# Coherency strain and the critical temperature of a III-V alloy film

I treat a zinc-blende film A$_{1-x}$B$_x$C. A and B share the cation sublattice, and $x$ is the fraction of its sites that hold B. One mole means one mole of formula units, each with one cation and one anion. Throughout:

- $g(x)$ is the molar free energy of mixing of the unstrained alloy.
- $a(x)$ is its relaxed lattice parameter, and $\eta=d(\ln a)/dx$.
- $V$ is the molar volume and $Y$ the biaxial modulus, defined so that an equal in-plane strain $e$ costs the energy $Ye^2$ per volume.
- $\eta$, $V$ and $Y$ don't depend on $x$, and elasticity is linear.
- The composition varies along the growth normal $z\parallel[001]$ alone, its mean is fixed, and composition gradients carry no energy of their own.

"Coherent" means that all layers share one in-plane lattice parameter. "Unstrained" means that each layer takes its own lattice parameter at no cost.

## Problem 1. The unstrained alloy

For a regular solution with interaction parameter $\Omega>0$,

$$g(x)=\Omega x(1-x)+RT\,[x\ln x+(1-x)\ln(1-x)].$$

Find the temperature below which a small composition modulation lowers the free energy of the unstrained alloy.

**Solution.** I put a weak sinusoidal modulation on a uniform alloy of composition $\bar x$:

$$x(z)=\bar x+\delta\sin kz .$$

Averaged over a period, $\sin kz$ gives 0 and $\sin^2kz$ gives $1/2$. The Taylor expansion of $g$ therefore yields

$$\langle g\rangle-g(\bar x)=\frac{\delta^2}{4}\,g''(\bar x)+O(\delta^4).$$

The modulation lowers the free energy when $g''(\bar x)<0$. Two derivatives of the regular-solution form give

$$g''(x)=-2\Omega+\frac{RT}{x(1-x)} .$$

The condition $g''<0$ reads $RT<2\Omega x(1-x)$. Its right side is largest at $x=1/2$, where it equals $\Omega/2$. The unstrained critical temperature is

$$T_c=\frac{\Omega}{2R}.$$

## Problem 2. The price of an in-plane strain

A cubic layer with stiffnesses $C_{11}$ and $C_{12}$ has both in-plane strains equal to $e$. Its top face is free, so the normal strain $e_z$ adjusts. Find $Y$ and its sign.

**Solution.** In the cubic energy density the shear strains enter as separate positive squares, so they vanish at the minimum. What remains is

$$u=\tfrac12C_{11}(2e^2+e_z^2)+C_{12}(e^2+2e\,e_z).$$

The free face sets the normal stress to zero:

$$\frac{\partial u}{\partial e_z}=C_{11}e_z+2C_{12}e=0,\qquad e_z=-\frac{2C_{12}}{C_{11}}\,e .$$

I insert this into $u$ and collect the terms:

$$u=Ye^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The prefactor of $e^2$ is $Y$, not $Y/2$, because two in-plane directions are strained. To find the sign I factorise:

$$Y=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}} .$$

A mechanically stable cubic crystal has $C_{11}>0$, $C_{11}>C_{12}$ and $C_{11}+2C_{12}>0$. Hence $Y>0$.

As a check I take an isotropic solid with Young's modulus $E$ and Poisson ratio $\nu$. Its stiffnesses are

$$C_{11}=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)},\qquad C_{12}=\frac{E\nu}{(1+\nu)(1-2\nu)},$$

and the formula reduces to $Y=E/(1-\nu)$.

## Problem 3. The coherent stability criterion

The film is clamped to a thick substrate whose in-plane lattice parameter equals $a(x_s)$. Find the condition under which a weak modulation lowers the free energy of the coherent film. Does the criterion depend on $x_s$, or on the presence of the substrate?

**Solution.** I measure the in-plane strain of a layer logarithmically. With constant $\eta$ this gives

$$e=\ln\frac{a(x_s)}{a(x)}=-\eta\,(x-x_s).$$

By Problem 2 the elastic energy per mole is $VY\eta^2(x-x_s)^2$. The molar free energy of a clamped layer becomes

$$\varphi(x)=g(x)+VY\eta^2(x-x_s)^2 .$$

Every layer is clamped to the same in-plane parameter, so the film's free energy is the sum of the layer energies. For the sinusoidal modulation of Problem 1 the elastic part averages to

$$VY\eta^2\langle(x-x_s)^2\rangle=VY\eta^2(\bar x-x_s)^2+\tfrac12VY\eta^2\delta^2 .$$

The first term is the cost of the mean mismatch. It is the same with and without the modulation, so it cancels from the difference. Adding the chemical part gives

$$\langle\varphi\rangle-\varphi(\bar x)=\frac{\delta^2}{4}\left[g''(\bar x)+2VY\eta^2\right]+O(\delta^4).$$

A weak modulation therefore grows downhill in free energy when

$$g''(\bar x)+2VY\eta^2<0 .$$

The composition $x_s$ has dropped out. A film that matches its substrate on average pays the same price for a modulation as a mismatched one.

To settle the role of the substrate I remove it and keep the stack flat and coherent. The common in-plane parameter is then free, and I write it as $a(s)$. The elastic energy is

$$VY\eta^2\langle(x-s)^2\rangle=VY\eta^2\left[(\bar x-s)^2+\langle(x-\bar x)^2\rangle\right].$$

It is smallest at $s=\bar x$, and the variance term remains. The term $2VY\eta^2$ thus comes from the coherency between the layers, and the free stack has the same criterion.

## Problem 4. The coherent critical temperature

Apply the criterion to the regular solution. Show also that modulations of large amplitude can't open a gap when $\Omega\le VY\eta^2$.

**Solution.** With $g''$ from Problem 1 the criterion becomes

$$\frac{RT}{x(1-x)}<2\left(\Omega-VY\eta^2\right).$$

For a positive bracket the highest temperature that satisfies it again belongs to $x=1/2$:

$$T_{c,\mathrm{coh}}=\frac{\Omega-VY\eta^2}{2R}\qquad(\Omega>VY\eta^2).$$

Coherency lowers the critical temperature by $VY\eta^2/(2R)$. Since $\eta$ enters squared, it doesn't matter which of the two cations expands the lattice.

For large amplitudes I need the whole function $\varphi$. The identity

$$(x-x_s)^2=-x(1-x)+(1-2x_s)x+x_s^2$$

turns it into

$$\varphi(x)=\Omega_{\mathrm{coh}}\,x(1-x)+RT[x\ln x+(1-x)\ln(1-x)]+\text{linear function of }x,$$

$$\Omega_{\mathrm{coh}}=\Omega-VY\eta^2 .$$

At fixed mean composition the linear function has the same average for every arrangement of layers. The coherent film is thus equivalent to a regular solution with the interaction parameter $\Omega_{\mathrm{coh}}$.

If $\Omega_{\mathrm{coh}}\le0$, then for every $T>0$ and $0<x<1$

$$\varphi''(x)=-2\Omega_{\mathrm{coh}}+\frac{RT}{x(1-x)}>0 .$$

So $\varphi$ is convex, and Jensen's inequality gives $\langle\varphi(x)\rangle\ge\varphi(\bar x)$ for any layer profile, whatever its amplitude. There is no coherent miscibility gap at any temperature. The formula for $T_{c,\mathrm{coh}}$ then returns zero or a negative number, which is not a transition temperature.

## Problem 5. The gap below the coherent critical temperature

Let $\Omega_{\mathrm{coh}}>0$ and $T<T_{c,\mathrm{coh}}$. Find the compositions of the two coexisting coherent layers and the limits of local stability.

**Solution.** I drop the linear function from $\varphi$ and call the rest $s(x)$. It is symmetric about $x=1/2$. With $y=2x-1$ and $\Omega_{\mathrm{coh}}=2RT_{c,\mathrm{coh}}$ its derivative is

$$s'(x)=2RT\left[\operatorname{artanh}y-\frac{T_{c,\mathrm{coh}}}{T}\,y\right].$$

The stationary points obey

$$y=\tanh\!\left(\frac{T_{c,\mathrm{coh}}}{T}\,y\right).$$

For $y>0$ the right side is concave, starts with a slope above 1 and stays below 1. It therefore meets the line $y$ at one positive root $y_b$, and by symmetry at $-y_b$. The point $y=0$ is a local maximum of $s$, because $s''(1/2)<0$ below the critical temperature. Since $s'\to+\infty$ as $x\to1$, the points $x_\pm=(1\pm y_b)/2$ are the two equal minima.

No arrangement of layers can have an average of $s$ below this minimum value. For $x_-<\bar x<x_+$ a stack of layers $x_-$ and $x_+$ reaches it, with the molar fraction $(\bar x-x_-)/(x_+-x_-)$ of $x_+$ layers. These are the coexisting compositions.

The limits of local stability follow from $\varphi''=0$, that is from $x(1-x)=T/(4T_{c,\mathrm{coh}})$:

$$x=\tfrac12\left(1\pm\sqrt{1-T/T_{c,\mathrm{coh}}}\right).$$

The lower branches are listed here. The upper ones follow from $x\to1-x$.

| $T/T_{c,\mathrm{coh}}$ | coexisting composition $x_-$ | limit of local stability |
|---|---|---|
| 0.9 | 0.237 | 0.342 |
| 0.7 | 0.0857 | 0.226 |
| 0.5 | 0.0212 | 0.146 |

Between the two columns the uniform film resists weak modulations, although a stack of $x_-$ and $x_+$ layers has a lower free energy. The criterion of Problem 3 marks the inner limit. At $x=1/2$ both limits close at the same $T_{c,\mathrm{coh}}$.

## Problem 6. A model film of the GaInAs-on-InP kind

I set up a model with the layout of Ga$_{1-x}$In$_x$As on InP. Ga and In share the cation sublattice, As fills the anion sublattice, and the substrate fixes the in-plane lattice parameter. All material parameters are assumed, so the results belong to the model:

| assumed parameter | value |
|---|---|
| interaction parameter $\Omega$ | 12 kJ/mol |
| lattice expansion coefficient $\eta$ | 0.07 |
| stiffness $C_{11}$ | 100 GPa |
| stiffness $C_{12}$ | 50 GPa |
| cubic lattice parameter $a$, used for $V$ | 5.9 Å |
| matched composition $x_s$ | 0.55 |

The film has the mean composition $\bar x=x_s$ and is held at 600 K.

(a) Does the model have an unstrained gap, and does it have a coherent one?
(b) Is the film stable at the holding temperature?
(c) Check the answer with a split of finite size.
(d) Which $\eta$ or $\Omega$ would change the verdict?

**Solution.**

**(a)** The cubic zinc-blende cell holds four formula units, so $V=N_Aa^3/4$, which is 30.9 cm³/mol. Problem 2 gives a biaxial modulus $Y$ of 100 GPa. The strain term is then

$VY\eta^2$ = 15.2 kJ/mol.

Without strain the critical temperature $\Omega/(2R)$ is 722 K. The coherency shift $VY\eta^2/(2R)$ is 911 K, which is larger. The bracket $\Omega-VY\eta^2$ equals −3.15 kJ/mol. It is negative, so by Problem 4 the model film has an unstrained gap but no coherent gap at any temperature.

**(b)** At 600 K and $\bar x$ = 0.55 the two curvatures are:

- unstrained, $g''$ = −3.84 kJ/mol
- coherent, $g''+2VY\eta^2$ = 26.5 kJ/mol

The sign changes. The unstrained alloy would be unstable against a weak modulation, while the coherent film is stable. The film matches its substrate on average, so its mean mismatch energy is zero. The whole stabilisation comes from the strain that a modulation would create.

**(c)** I split the film into equal molar amounts of layers with $x$ = 0.35 and $x$ = 0.75. The mean stays at $\bar x$, and each layer deviates from it by $\delta$ = 0.2. The changes per mole are:

- chemical, $\tfrac12[g(\bar x+\delta)+g(\bar x-\delta)]-g(\bar x)$ = −64.7 J/mol
- elastic, $VY\eta^2\delta^2$ = 606 J/mol
- total = 541 J/mol

The chemical gain is real, but the elastic cost exceeds it. The elastic term here is $VY\eta^2\delta^2$ and not half of it, because a two-level profile has the variance $\delta^2$ while a sinusoid has $\delta^2/2$.

**(d)** A coherent gap at some temperature needs $\Omega>VY\eta^2$. With the other parameters kept, this means

$$|\eta|<\sqrt{\frac{\Omega}{VY}},$$

and the bound is 0.0623. The assumed 0.07 lies above it.

The lattice expansion coefficient $\eta$ is varied in the plot of the strain term $VY\eta^2$, with $\Omega$ = 12 kJ/mol, $C_{11}$ = 100 GPa, $C_{12}$ = 50 GPa and $a$ = 5.9 Å held fixed. To the left of the crossing, the height of the $\Omega$ line above the curve is $\Omega_{\mathrm{coh}}=2RT_{c,\mathrm{coh}}$, which shrinks to zero at the bound. The assumed $\eta$ lies to the right of the crossing, where the strain term exceeds $\Omega$ and no coherent gap exists.

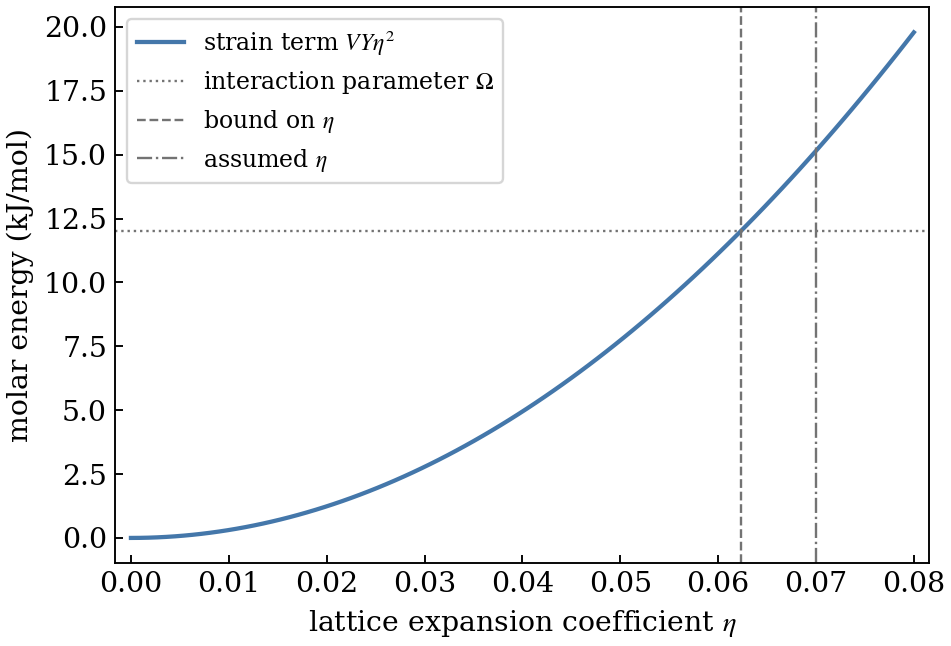

If I keep $\eta$ and ask for instability at the holding temperature and the mean composition, the criterion of Problem 3 demands

$$\Omega>VY\eta^2+\frac{RT}{2\bar x(1-\bar x)} .$$

The right side is 25.2 kJ/mol, against the assumed 12 kJ/mol. Within the model, the coherent film at 600 K therefore stays uniform.